MARGIN COMMENTS ON THE POLARISATION OF THE RICE–MELE CHAIN

1. Beside "consider the Rice–Mele chain"

Cell j sits at X = ja and holds two sites, α on the left and β on the right. The hopping is t₁ between α and β of one cell and t₂ between β of cell j and α of cell j+1. The site energies are +Δ on α and −Δ on β. Take t₁, t₂ > 0 and Δ real. The electrons are independent, the temperature is zero, and each spin channel has one electron per cell. A fixed background of +e per cell makes the chain neutral, and an electron has charge −e with e > 0. All results below are per spin channel.

With Bloch amplitudes exp(ikja)u(k), the Hamiltonian in the basis (α, β) is H(k) = d·σ. The element between α and β is t₁ + t₂ exp(−ika), which must equal d_x − i d_y. Hence

d = (t₁ + t₂ cos ka, t₂ sin ka, Δ).

The energies are ±|d|. Write κ = ka and

δ = t₁ − t₂, S = t₁ + t₂, g = √(δ² + Δ²), ρ² = d_x² + d_y².

Then |d|² = ρ² + Δ² with ρ² = δ² + 2t₁t₂(1 + cos κ). The minimum of |d| lies at κ = π and equals g, so the gap E_g is twice g. It closes when δ and Δ both vanish. From here on the gap is open.

2. Beside "the polarisation is a Berry phase"

Both sites of a cell are assigned the position ja. This makes H(k) and u(k) periodic in k with period 2π/a. Comment 6 restores the separation of the sites.

The Wannier function of cell 0 has the amplitude (a/2π)∫ dk exp(ikja) u(k) in cell j, with k running over one period. Multiplying by ja is the same as applying −i∂/∂k to the exponential. An integration by parts moves the derivative to u, and Parseval's theorem then gives the mean position

x̄ = aγ/2π, γ = i∫ dk ⟨u|∂u/∂k⟩.

The background sits at ja and adds nothing. In one dimension P is a dipole moment per length, which is a charge:

P = −eγ/2π (modulo e).

The modulus arises because a phase factor on u that winds once over the period shifts γ by 2π. By the theorem of King-Smith and Vanderbilt, a slow uniform change of the parameters with the gap open drives a current dP/dt. Here that current is the one that crosses the boundaries between cells, because ja changes when an electron crosses such a boundary.

3. Beside "the phase is half the solid angle"

Let χ and φ be the polar and azimuthal angles of d/|d|. The lower state is

u = (−sin(χ/2) exp(−iφ), cos(χ/2)).

The first row of (d/|d|)·σ acting on u gives exp(−iφ)[−cos χ sin(χ/2) + sin χ cos(χ/2)] = exp(−iφ) sin(χ/2). This is minus the first component, as the lower band requires, and the second row works the same way. Differentiation gives i⟨u|∂u⟩ = sin²(χ/2) ∂φ, so

γ = ½∮(1 − cos χ) dφ = Ω/2 (modulo 2π).

Ω is the solid angle about +z, counted positive when the loop runs anticlockwise seen from +z. The chosen u is smooth unless the loop meets the south pole, which requires δ = 0 and Δ < 0. That case follows by continuity of γ modulo 2π.

4. Beside "one evaluates the integral"

Since φ = arg(d_x + i d_y),

dφ/dκ = t₂(t₂ + t₁ cos κ)/ρ² = ½[1 − δS/ρ²],

where the second form uses 2t₂(t₂ + t₁ cos κ) = ρ² + t₂² − t₁² and t₁² − t₂² = δS. Insert this together with cos χ = Δ/|d|:

γ = πw + J − πs/2.

Here w = 0 for δ > 0 and w = 1 for δ < 0, because the circle t₁ + t₂ exp(iκ) encloses the origin when t₂ > t₁. The other two terms are, with κ over one period,

J = ¼ δSΔ ∫ dκ/(ρ²|d|), s = (Δ/2π) ∫ dκ/|d|.

The lower state has ⟨σ_z⟩ = −Δ/|d|, so s is the occupation of β minus that of α. Put κ = π + q. Then |d|² = g² + 4t₁t₂ sin²(q/2), and the definition of the complete elliptic integral K gives

s = 2ΔK(μ)/(πM), M = √(S² + Δ²), μ = 4t₁t₂/M².

The argument μ is the parameter, the square of the modulus, and 1 − μ = g²/M².

5. Beside "near the closure the angle θ appears"

Define θ = arg(δ + iΔ) = arg(t₁ − t₂ + iΔ). The substitution z = S tan(q/2) turns J into

J = ½ δΔ ∫ r(z) dz / [(δ² + z²)√(g² + z²)], z from −∞ to ∞,

r² = (1 + z²/S²)(g² + z²)/(g² + z² + Δ²z²/S²).

Set r = 1 first. With v = z/√(g² + z²) the integral becomes

∫ dv/(δ² + Δ²v²), v from −1 to 1,

which equals 2 arctan|Δ/δ|/|δΔ|. This part of J is therefore arctan(Δ/δ). Added to πw, it is θ modulo 2π for either sign of δ.

Now bound the rest. Subtracting 1 gives

r² − 1 = z²(δ² + z²)/[S²(g² + z² + Δ²z²/S²)],

which lies between 0 and z²/S². Hence 0 ≤ r − 1 ≤ |z|/S. Replacing √(g² + z²) by the smaller √(δ² + z²), the omitted part of J is at most

(|δΔ|/2S) ∫ |z| dz/(δ² + z²)^(3/2) = |Δ|/S.

The result is

γ = θ − πs/2 + η (modulo 2π), |η| ≤ |Δ|/S.

Let δ and Δ go to zero at fixed S. K(μ) grows as ln(M/g), so πs/2 = ΔK/M vanishes, and so does η. This leaves

P → −eθ/2π (modulo e).

The minus sign belongs to the conventions of comment 1. Reversing the direction of the chain axis reverses it.

6. Beside "the constant depends on the origin"

Let β sit at ja + b. The occupation of β is (1 + s)/2, so the electron centre becomes

x̄/a = γ/2π + (b/2a)(1 + s) = θ/2π + b/2a + (b/2a − ¼)s + η/2π (modulo 1).

At the closure s vanishes, so the separation of the sites contributes the constant b/2a. With the ions held fixed, their contribution is a constant too. For b = a/2 the terms in s cancel.

7. Beside "the response diverges as the inverse gap"

Return to sites at ja. Differentiate under the integral with ∂(Δ/|d|)/∂Δ = ρ²/|d|³:

∂γ/∂Δ = −½ ∫ dκ t₂(t₂ + t₁ cos κ)/|d|³.

The numerator is ½(ρ² − δS) = ½(|d|² − Δ² − δS). Over one period, ∫dκ/|d| = (4/M) K(μ) and ∫dκ/|d|³ = (4/(g²M)) E(μ), where E(μ) is the complete elliptic integral of the second kind. Therefore

∂γ/∂Δ = [(δS + Δ²)E(μ)/g² − K(μ)]/M.

Approach the closure at fixed θ and fixed S. Then E → 1, M → S and gK → 0, so g ∂γ/∂Δ → δ/g = cos θ. If cos θ ≠ 0,

dP/dΔ ≈ −e cos θ/(2πg) = −e cos θ/(πE_g),

where ≈ means that the ratio of the two sides tends to 1. The inverse-gap law thus needs a direction of approach with δ ≠ 0. On the line δ = 0 the response is −(e/2π)(E − K)/M, which grows as the logarithm of 1/g.

8. Beside "a kink binds the charge e(θ₊ − θ₋)/2π"

Let t₁ and t₂ be uniform with δ ≠ 0, and let the site energies ±Δ_j change from cell to cell, between a constant value far left and another far right. First show that no level reaches zero energy. Write H = H₀ + V, with the hopping in H₀ and the site energies in V. Then

H² = H₀² + V² + (H₀V + VH₀).

The first term is at least δ² and the second is not negative. In the bracket the elements within a cell cancel, since α and β there have opposite energies. Each t₂ bond leaves t₂(Δ_{j+1} − Δ_j). These bonds form separate pairs, so the norm of the bracket is t₂h, where h is the largest |Δ_{j+1} − Δ_j|. Every level obeys

ε² ≥ δ² − t₂h.

The spectrum keeps a gap at zero if h < δ²/t₂.

Now grow the wall slowly from a uniform chain that has the left-hand value everywhere, scaling the change of Δ_j from zero to its full size. The steps never exceed h, so the gap survives. Far left the Hamiltonian is unchanged, and in a gapped chain the disturbance decays with distance, so no current flows there. Far right the chain is locally uniform and carries the current dP/dt to the right. Charge conservation gives the charge left in the wall region:

Q = P₋ − P₊ = e(γ₊ − γ₋)/2π.

The subscripts − and + denote far left and far right, and γ is followed continuously during the growth. Near the closure this tends to

Q → e(θ₊ − θ₋)/2π,

with θ followed along the same path. Q is the sum of all site and background charges over whole cells. A level that crosses zero and changes its filling would alter Q by a whole multiple of e.

If the hoppings vary in the wall too, the same argument holds under the added premise that no level reaches zero during the growth.

For a wall that reverses Δ from −Δ₀ to Δ₀ with δ > 0 and Δ₀ > 0, both J and s are odd in Δ. Hence Q = eγ(Δ₀)/π, which tends to eθ(Δ₀)/π.

9. Beside "each subband of the tube is such a chain"

Take a zigzag (n,0) boron nitride tube as a model with one orbital per atom, hopping t on every nearest-neighbour bond, and energies +Δ on boron and −Δ on nitrogen. A hopping of negative sign becomes positive when the sign of all β orbitals is reversed. Let boron occupy α and nitrogen β where Δ > 0.

Each α atom has one bond along the axis, to the β atom of its own ring cell. The next α ring is turned by π/n, so each β atom has two slanted bonds to it. Form ring states with amplitudes exp(imφ)/√n, where φ is now the azimuth on the tube and m an integer. The axial bond gives t, and the two slanted bonds add with phases exp(±iπm/n):

t₁ = t, t₂/t = 2 cos(πm/n).

There are n such subbands, and those with |m| < n/2 have t₂ > 0. With bond length ℓ, the unrolled lattice has a = 3ℓ/2 and b = ℓ. A wall in which Δ_j depends on the ring cell j alone leaves m conserved, so comment 8 applies separately to each subband with |m| < n/2 and δ ≠ 0, under its conditions on Δ_j.

10. Beside "estimate the bound charge"

Let Δ reverse from −Δ₀ to Δ₀ along the tube. The hopping is assumed to be t = 2.5 eV, and the three values of Δ₀ in the table are assumed as well. Rows 1 and 2 use subband m = 7 of a (20,0) tube, row 3 uses m = 67 of a (200,0) tube. The column h_max is δ²/t₂, the limit on the step of Δ between neighbouring cells. The last three columns give Q/e for one subband and one spin: from θ alone, from θ − πs/2, and from the full solid-angle integral.

Row | Δ₀ (eV) | δ (eV) | E_g (eV) | h_max (meV) | θ/π | θ/π − s/2 | γ/π
1 | 2 | 0.230 | 4.03 | 23.3 | 0.464 | 0.170 | 0.175
2 | 0.2 | 0.230 | 0.610 | 23.3 | 0.228 | 0.173 | 0.174
3 | 0.02 | 0.0227 | 0.0605 | 0.208 | 0.230 | 0.222 | 0.222

In row 1 the angle θ alone gives more than twice the charge of the full integral, since this subband is far from closure. In row 3 the two agree to better than one twentieth. In every row the last two columns differ by less than Δ₀/(πS), as comment 5 requires. For row 1 the model's bound charge is therefore 0.175 e per spin in this subband, or 0.351 e with both spins.

The charge from the full integral passes through a maximum as Δ₀ grows, whereas the charge from θ alone keeps rising. The curves show Q/e per spin against Δ₀ for subband m = 7 of the (20,0) tube, with t = 2.5 eV and δ = 0.230 eV held fixed. The estimate from θ − πs/2 stays close to the full integral throughout.

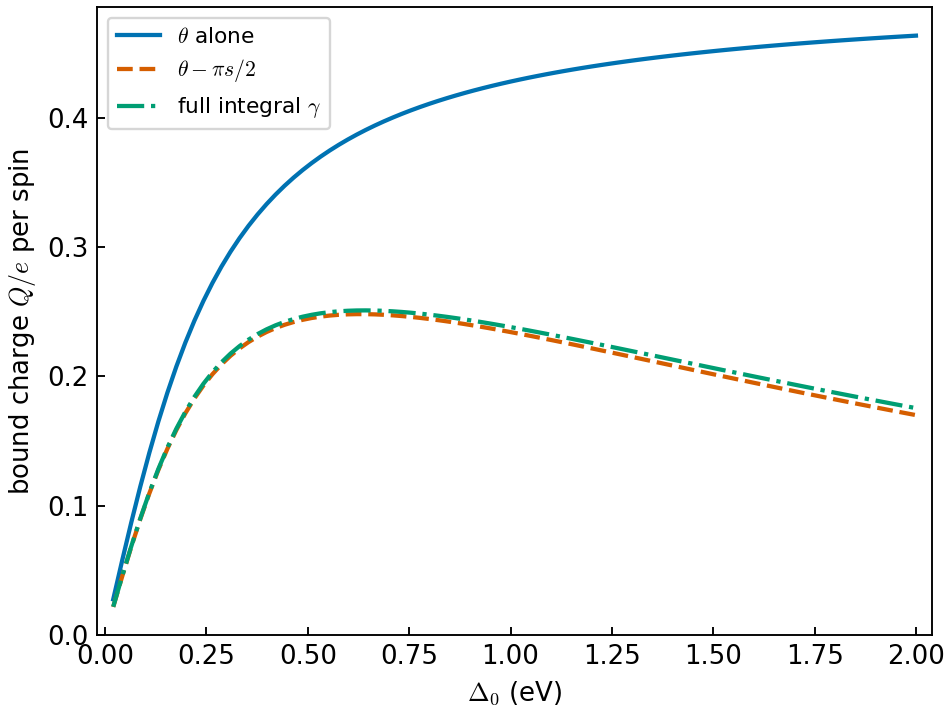

